\section*{Completion time of remote scavenging through a growing product layer}

I want the time a titanium getter needs to remove a buried SiO$_2$ interface layer when the oxygen has to cross two fixed layers and then the oxide that the getter itself produces. From bottom to top my model stack is silicon, SiO$_2$ of initial thickness $s$, HfO$_2$ of thickness $d_H$, TiN of thickness $d_N$, and Ti of initial thickness $h$. The coordinate $z$ points upward. I write $q(t)$ for the SiO$_2$ thickness removed by time $t$, with $q(0)=0$, so completion means $q=s$. The chemical potential $\mu$ is counted per oxygen atom. The flux $J$ counts oxygen atoms per area and time, is positive upward, and is measured relative to the layer being crossed.

My premises are these.
\begin{enumerate}
\item[P1.] The stack is planar, held at constant temperature and pressure, and exchanges no oxygen with its surroundings.
\item[P2.] Si, SiO$_2$, Ti and the getter oxide TiO$_x$ are phases of fixed composition whose Gibbs energies per formula unit do not depend on thickness. The silicon set free joins the substrate. The getter oxide, which I call the product, grows from zero thickness as a continuous layer between the TiN and the remaining Ti.
\item[P3.] Oxygen is transferred as a neutral component. Its chemical potential is continuous at each interface, and the reactions at the Si/SiO$_2$ and product/Ti interfaces are in local equilibrium.
\item[P4.] The flux is steady: no oxygen is stored or released between these two interfaces, so $J$ is independent of $z$ at each instant. In layer $i$ it obeys $J=-L_i\,\partial\mu/\partial z$ with a constant oxygen conductivity $L_i>0$.
\item[P5.] The remaining SiO$_2$ offers no resistance to the flux. I lift this premise in Problem 7.
\end{enumerate}

\subsection*{Problem 1. The driving term}

Find the difference $G$ of the oxygen chemical potential between the bottom and the top of the path. Show that it is constant, and give the condition for oxygen to move toward the getter.

\paragraph{Solution.}
Let $g$ denote a Gibbs energy per formula unit. At the bottom, SiO$_2$ is in equilibrium with Si and two oxygen atoms. At the top, TiO$_x$ is in equilibrium with Ti and $x$ oxygen atoms. By P3 the potentials at the two ends are
\begin{equation}
\mu_b=\frac{g_{\mathrm{SiO_2}}-g_{\mathrm{Si}}}{2},\qquad
\mu_t=\frac{g_{\mathrm{TiO}_x}-g_{\mathrm{Ti}}}{x}.
\end{equation}
I define $G=\mu_b-\mu_t$. To express it through formation energies I put $\Delta g_S=g_{\mathrm{SiO_2}}-g_{\mathrm{Si}}-g_{\mathrm{O_2}}$ and $\Delta g_P=g_{\mathrm{TiO}_x}-g_{\mathrm{Ti}}-(x/2)g_{\mathrm{O_2}}$. Each end potential then contains the same term $g_{\mathrm{O_2}}/2$, which cancels in the difference:
\begin{equation}\label{eq:G}
G=\frac{\Delta g_S}{2}-\frac{\Delta g_P}{x}.
\end{equation}
Moving one oxygen atom from bottom to top carries out the reaction
\begin{equation}
\tfrac12\,\mathrm{SiO_2}+\tfrac1x\,\mathrm{Ti}\longrightarrow
\tfrac12\,\mathrm{Si}+\tfrac1x\,\mathrm{TiO}_x ,
\end{equation}
which changes the Gibbs energy by $\mu_t-\mu_b=-G$. Scavenging therefore needs $G>0$: the product must have the more negative formation energy per oxygen atom. I take $G>0$ from here on. By P1 and P2 no term of Eq.~\eqref{eq:G} depends on $q$, so $G$ stays constant while all four phases are present. HfO$_2$ and TiN are unchanged by the reaction and do not enter $G$.

\subsection*{Problem 2. The flux through layers in series}

At a moment when the product has thickness $w$, find the flux and the part of $G$ that drops across the product.

\paragraph{Solution.}
In each layer $J$ and $L_i$ are independent of $z$, so $\mu$ falls linearly. Integrating the flux law across a thickness $d_i$ gives the drop
\begin{equation}
\Delta\mu_i=J\,\frac{d_i}{L_i}.
\end{equation}
I call $d_i/L_i$ the resistance of the layer. It is a drop of chemical potential per flux, with the dimension energy $\times$ area $\times$ time. Since $\mu$ is continuous at the interfaces and has no drop in the SiO$_2$, the drops in HfO$_2$, TiN and product add up to $G$. With the subscripts $H$, $N$ and $P$ for these layers,
\begin{equation}
G=J\left(\frac{d_H}{L_H}+\frac{d_N}{L_N}+\frac{w}{L_P}\right).
\end{equation}
The first two terms do not change during the anneal, so I collect them into a fixed resistance $R_0$:
\begin{equation}\label{eq:series}
R_0=\frac{d_H}{L_H}+\frac{d_N}{L_N},\qquad
J=\frac{G}{R_0+w/L_P}.
\end{equation}
The drop across the product is $Jw/L_P$. Its share of $G$ equals the product's share of the total resistance,
\begin{equation}\label{eq:share}
\frac{\Delta\mu_P}{G}=\frac{w/L_P}{R_0+w/L_P}.
\end{equation}
As $w$ grows, less of the driving term is left across the fixed layers, and the flux through them falls.

\subsection*{Problem 3. Product thickness and getter supply}

Express the resistance of the product through $q$. Find the least getter thickness that can take up all the oxygen of the interface layer.

\paragraph{Solution.}
Let $n_O$ be the number of oxygen atoms per volume in SiO$_2$, which is twice the density of formula units, and let $n_P$ be the number of oxygen atoms per volume in the product. Removing a thickness $q$ releases $n_Oq$ atoms per area. By P1 and P4 all of them end in the product, so $n_Pw=n_Oq$. The product's resistance is thus proportional to the thickness removed:
\begin{equation}\label{eq:r}
w=\frac{n_O}{n_P}\,q,\qquad
\frac{w}{L_P}=rq,\qquad
r=\frac{n_O}{n_PL_P}.
\end{equation}
The coefficient $r$ is a resistance per thickness of SiO$_2$ removed, and the ratio $n_O/n_P$ in it converts between the two thicknesses.

Each Ti atom binds $x$ oxygen atoms. With $n_M$ Ti atoms per volume in the metal, the metal thickness consumed is $n_Oq/(xn_M)$. The getter lasts until $q=s$ if
\begin{equation}\label{eq:hmin}
h\ge h_{\min}=\frac{n_Os}{xn_M}.
\end{equation}
A thinner getter is used up at $q=xn_Mh/n_O<s$. Removal then stops, because a product of fixed composition can bind no further oxygen. I take Eq.~\eqref{eq:hmin} to hold from here on.

\subsection*{Problem 4. The completion time}

Set up the equation of motion for $q$, integrate it, and find the time $t_s$ at which the interface layer is gone.

\paragraph{Solution.}
The SiO$_2$ loses $n_O\,dq$ oxygen atoms per area while the flux carries away $J\,dt$. Inserting Eq.~\eqref{eq:r} in Eq.~\eqref{eq:series}, I get
\begin{equation}\label{eq:ode}
n_O\frac{dq}{dt}=J=\frac{G}{R_0+rq}.
\end{equation}
Since $G$, $n_O$, $R_0$ and $r$ are constants, the variables separate. With $q(0)=0$,
\begin{equation}\label{eq:law}
\int_0^q(R_0+rq')\,dq'=R_0q+\frac{rq^2}{2}=\frac{Gt}{n_O}.
\end{equation}
The expression $R_0q+rq^2/2$ starts at zero and increases strictly for $q\ge0$, so each time belongs to one removed thickness. Setting $q=s$ gives the completion time
\begin{equation}\label{eq:ts}
\boxed{\,t_s=\frac{n_O}{G}\left(R_0s+\frac{rs^2}{2}\right)}
\end{equation}
under P1 to P5, with $G>0$ and $h\ge h_{\min}$. Equation~\eqref{eq:law} applies for $0\le t\le t_s$. After that the oxygen source is exhausted and $q$ stays at $s$.

To see where the factor one half comes from, I write the result as $t_s=n_Os\,(R_0+rs/2)/G$. Each slice $dq$ takes a time proportional to the resistance present when it is removed. That resistance rises linearly from $R_0$ to $R_0+rs$, so its average over the removed thickness is $R_0+rs/2$. The getter thickness $h$ is absent from Eq.~\eqref{eq:ts}, because the oxygen stops at the lower face of the remaining metal. Adding getter beyond $h_{\min}$ therefore leaves $t_s$ unchanged.

\subsection*{Problem 5. Linear and parabolic removal}

Find $q(t)$ and $J(t)$. Identify the parameter that decides whether the fixed layers or the product control the completion time.

\paragraph{Solution.}
Equation~\eqref{eq:law} is a quadratic in $q$. I take the root that vanishes at $t=0$ and introduce a time scale $\tau$:
\begin{equation}\label{eq:qt}
q(t)=\frac{R_0}{r}\left(\sqrt{1+\frac{t}{\tau}}-1\right),\qquad
\tau=\frac{n_OR_0^2}{2rG}.
\end{equation}
The total resistance is then $R_0+rq=R_0\sqrt{1+t/\tau}$, and the flux is
\begin{equation}\label{eq:Jt}
J(t)=\frac{G}{R_0\sqrt{1+t/\tau}}.
\end{equation}
At $t=3\tau$, provided the layer lasts that long, the square root equals 2. The product's resistance has then reached $R_0$, the flux has halved, and the removed thickness is $R_0/r$. Expanding the square root for small and for large $t/\tau$ gives the leading behaviours
\begin{equation}
q\simeq\frac{Gt}{n_OR_0}\quad(t\ll\tau),\qquad
q\simeq\sqrt{\frac{2Gt}{n_Or}}\quad(\tau\ll t\le t_s).
\end{equation}
The first is linear removal through the fixed layers, and the second is parabolic removal through the product.

I split the completion time in the same way:
\begin{equation}\label{eq:split}
t_s=t_0+t_P=t_0(1+\beta),\qquad
t_0=\frac{n_OR_0s}{G},\qquad
t_P=\frac{n_Ors^2}{2G},\qquad
\beta=\frac{rs}{2R_0}.
\end{equation}
The product contributes more than half of $t_s$ when $\beta>1$. Its resistance overtakes $R_0$ before completion when $rs>R_0$, which is the weaker condition $\beta>1/2$. An estimate that keeps the initial flux throughout gives $t_0$ and is too short by the factor $1+\beta$.

The same parameter fixes how the time scales with the initial thickness. Differentiating Eq.~\eqref{eq:ts} at fixed $R_0$, $r$ and $G$, I find
\begin{equation}\label{eq:exp}
\frac{d\ln t_s}{d\ln s}=\frac{R_0s+rs^2}{R_0s+rs^2/2}=\frac{1+2\beta}{1+\beta},
\end{equation}
which rises from 1 at $\beta=0$ toward 2 as $\beta\to\infty$.

\subsection*{Problem 6. Completion time from two partial anneals}

Two identical stacks are annealed at the same temperature for times $t_1<t_2$ and lose thicknesses $0<q_1<q_2<s$. Predict $t_s$ from these readings, and state which parameters they determine.

\paragraph{Solution.}
Dividing Eq.~\eqref{eq:law} by $q$ turns it into a straight line:
\begin{equation}\label{eq:line}
\frac{t}{q}=a+bq,\qquad a=\frac{n_OR_0}{G},\qquad b=\frac{n_Or}{2G}.
\end{equation}
The two readings fix its slope and intercept,
\begin{equation}
b=\frac{t_2/q_2-t_1/q_1}{q_2-q_1},\qquad a=\frac{t_1}{q_1}-bq_1 .
\end{equation}
I follow the line to $q=s$ and multiply by $s$:
\begin{equation}\label{eq:two}
t_s=s\left[\frac{t_1}{q_1}+\left(\frac{t_2}{q_2}-\frac{t_1}{q_1}\right)\frac{s-q_1}{q_2-q_1}\right].
\end{equation}
The readings also give $\beta=bs/a$. They do not separate $G$ from the resistances, since multiplying $G$, $R_0$ and $r$ by a common factor leaves $a$ and $b$ unchanged. A large driving term with large resistances and a small driving term with proportionally small resistances produce the same curve $q(t)$.

\subsection*{Problem 7. Resistance of the shrinking interface layer}

Drop P5 and give the SiO$_2$ a finite oxygen conductivity $L_S$. Find the new completion time, and decide whether Eq.~\eqref{eq:two} survives.

\paragraph{Solution.}
Oxygen is released at the Si/SiO$_2$ interface, so it must first cross the remaining thickness $s-q$. With $\rho=1/L_S$ this adds $\rho(s-q)$ to the series resistance, and Eq.~\eqref{eq:ode} becomes
\begin{equation}
n_O\frac{dq}{dt}=\frac{G}{(R_0+\rho s)+(r-\rho)q}.
\end{equation}
The denominator equals $R_0+rq+\rho(s-q)$ and is positive for $0\le q\le s$, whatever the sign of $r-\rho$. The integration of Problem 4 now gives
\begin{equation}\label{eq:lawS}
(R_0+\rho s)\,q+\frac{(r-\rho)q^2}{2}=\frac{Gt}{n_O}.
\end{equation}
At $q=s$ the terms in $\rho$ combine to $\rho s^2-\rho s^2/2=\rho s^2/2$, and the completion time is
\begin{equation}\label{eq:tsS}
t_s'=\frac{n_O}{G}\left(R_0s+\frac{(r+\rho)s^2}{2}\right).
\end{equation}
Equation~\eqref{eq:ts} thus keeps its form with $r$ replaced by $r+\rho$. The shrinking layer enters like the growing one because the average of $s-q$ over the removal, like that of $q$, is $s/2$.

By Eq.~\eqref{eq:lawS}, $t/q$ is still linear in $q$, so Eq.~\eqref{eq:two} still predicts the completion time. The slope of the line is now $n_O(r-\rho)/(2G)$. For $\rho=r$ it vanishes: the SiO$_2$ loses resistance as fast as the product gains it, and $q$ grows linearly in time. I therefore cannot infer $r=0$ from a constant removal rate unless P5 holds.

\subsection*{Problem 8. The thickest TiN for a given anneal}

Restore P5. For an anneal of duration $t_a$, find the largest TiN thickness that permits complete removal.

\paragraph{Solution.}
Inserting $R_0$ from Eq.~\eqref{eq:series} in Eq.~\eqref{eq:ts} shows that the completion time is linear in $d_N$:
\begin{equation}\label{eq:floor}
t_s=t_{\min}+\frac{n_Os}{GL_N}\,d_N,\qquad
t_{\min}=\frac{n_Os}{G}\left(\frac{d_H}{L_H}+\frac{rs}{2}\right).
\end{equation}
Here $t_{\min}$ is the limit of $t_s$ as $d_N\to0$, set by the HfO$_2$ and the product. If $t_a\le t_{\min}$, no TiN layer of positive thickness allows completion. If $t_a>t_{\min}$, the requirement $t_s\le t_a$ becomes
\begin{equation}\label{eq:dmax}
d_N\le d_{N,\max}=L_N\left(\frac{Gt_a}{n_Os}-\frac{d_H}{L_H}-\frac{rs}{2}\right).
\end{equation}
For a resistive SiO$_2$ layer, Eq.~\eqref{eq:tsS} gives the same bound with $r+\rho$ in place of $r$.

\subsection*{Problem 9. A Ti getter above TiN and HfO$_2$}

The stack has $s=0.8$~nm of SiO$_2$, $d_H=2$~nm of HfO$_2$, $d_N=5$~nm of TiN and $h=3$~nm of Ti. I assume the following model parameters at the anneal temperature, so the results belong to the model stack. The product has $x=1$, and the driving term is $G=0.6$~eV. The assumed densities are $n_O=45$, $n_P=50$ and $n_M=55$, in $\mathrm{nm^{-3}}$. The assumed conductivities are $L_H=100$, $L_N=10$ and $L_P=0.5$, in $\mathrm{eV^{-1}\,nm^{-1}\,s^{-1}}$.

(a) Check the getter supply. (b) Find the completion time and the course of the removal. (c) Find what an anneal of $t_a=60$~s leaves, and the TiN thickness that would let it finish. (d) Repeat the completion time and the TiN bound for an assumed $L_S=2\,\mathrm{eV^{-1}\,nm^{-1}\,s^{-1}}$.

\paragraph{Solution.}
(a) The interface layer holds $n_Os=36$ oxygen atoms per $\mathrm{nm^2}$. By Eq.~\eqref{eq:hmin} they consume $h_{\min}=0.655$~nm of Ti, less than the thickness supplied. By Eq.~\eqref{eq:r} the final product thickness is $0.720$~nm.

(b) The HfO$_2$ contributes $0.02$ and the TiN $0.50$ to the fixed resistance, both in $\mathrm{eV\,nm^2\,s}$. The two coefficients of the removal law are
\begin{equation}
R_0=0.52\ \mathrm{eV\,nm^2\,s},\qquad
r=1.80\ \mathrm{eV\,nm\,s}.
\end{equation}
Equation~\eqref{eq:split} then gives
\begin{equation}
t_s=t_0+t_P=31.2\ \mathrm{s}+43.2\ \mathrm{s}=74.4\ \mathrm{s}.
\end{equation}
With $\beta=1.38$, the product accounts for more than half of the time, although it remains thinner than either fixed layer. The thickness exponent of Eq.~\eqref{eq:exp} is $1.58$. From Eqs.~\eqref{eq:ode} and \eqref{eq:law} I tabulate the removal in quarters:
\begin{center}
\begin{tabular}{cccc}
$q/s$ & $s-q$ (nm) & $t$ (s) & $J$ ($\mathrm{nm^{-2}\,s^{-1}}$)\\
\hline
$0$ & $0.8$ & $0$ & $1.15$\\
$1/4$ & $0.6$ & $10.5$ & $0.682$\\
$1/2$ & $0.4$ & $26.4$ & $0.484$\\
$3/4$ & $0.2$ & $47.7$ & $0.375$\\
$1$ & $0$ & $74.4$ & $0.306$
\end{tabular}
\end{center}
The time scale is $\tau=5.63$~s, so by Eq.~\eqref{eq:Jt} the flux has halved at $16.9$~s, when $0.289$~nm has been removed. At completion, by Eq.~\eqref{eq:share}, a fraction $0.735$ of $G$ drops across the product.

Time $t$ runs along the horizontal axis of the plot, which compares $q(t)$ from Eq.~\eqref{eq:qt} with its linear and parabolic limits for this stack, at fixed $G$, $R_0$ and $r$, each curve ending in a plateau at $s=0.8$~nm. The full law starts along the linear limit, bends away on the scale $\tau=5.63$~s, and stays below both limits until completion, because each limit omits one of the two resistances. The fixed layers alone would allow completion at $t_0=31.2$~s and the product alone at $t_P=43.2$~s, whereas the full curve reaches $s$ only at their sum, $t_s=74.4$~s.

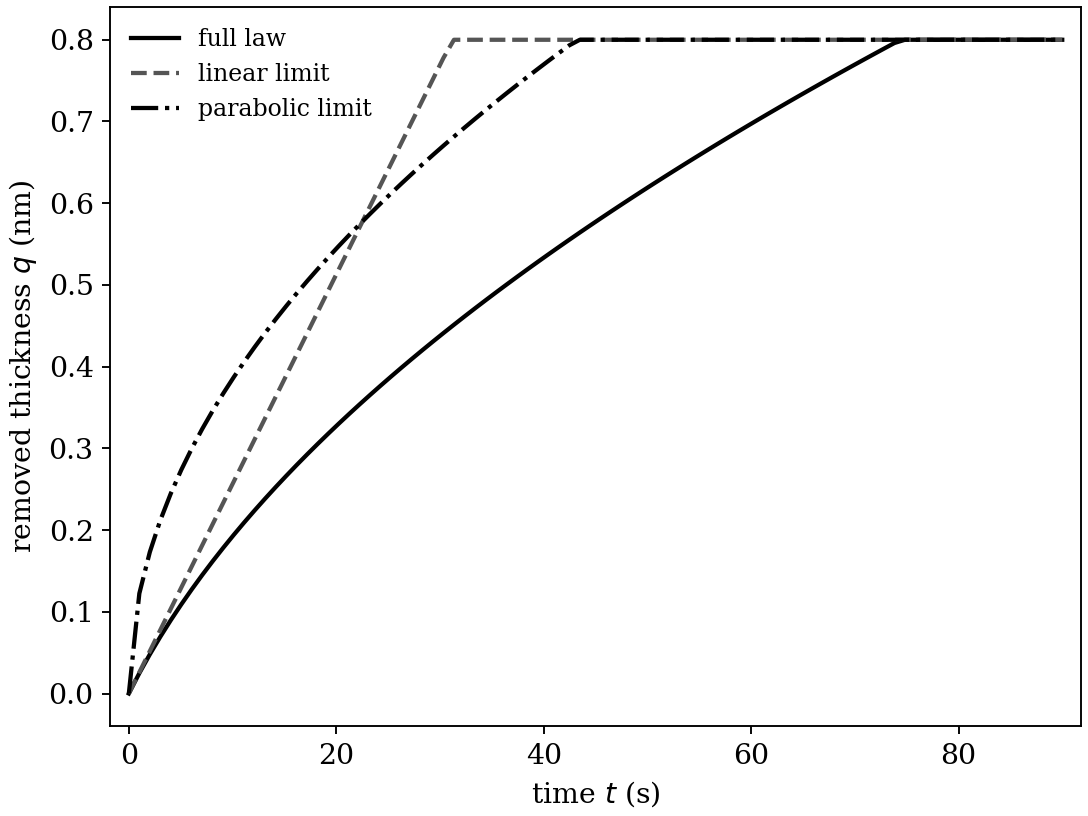

(c) The anneal time lies between $t_0$ and $t_s$. An estimate from the initial flux would predict complete removal, whereas Eq.~\eqref{eq:qt} gives $q(t_a)=0.697$~nm and leaves $0.103$~nm of SiO$_2$. Since $t_a$ exceeds $t_{\min}=44.4$~s from Eq.~\eqref{eq:floor}, thinning the TiN can make the anneal sufficient. Equation~\eqref{eq:dmax} requires $d_N\le2.6$~nm.

(d) The SiO$_2$ resistance adds $n_O\rho s^2/(2G)=12.0$~s, so Eq.~\eqref{eq:tsS} gives $t_s'=86.4$~s for the original stack. Removing the whole $0.8$~nm within $60$~s then requires $d_N\le0.60$~nm.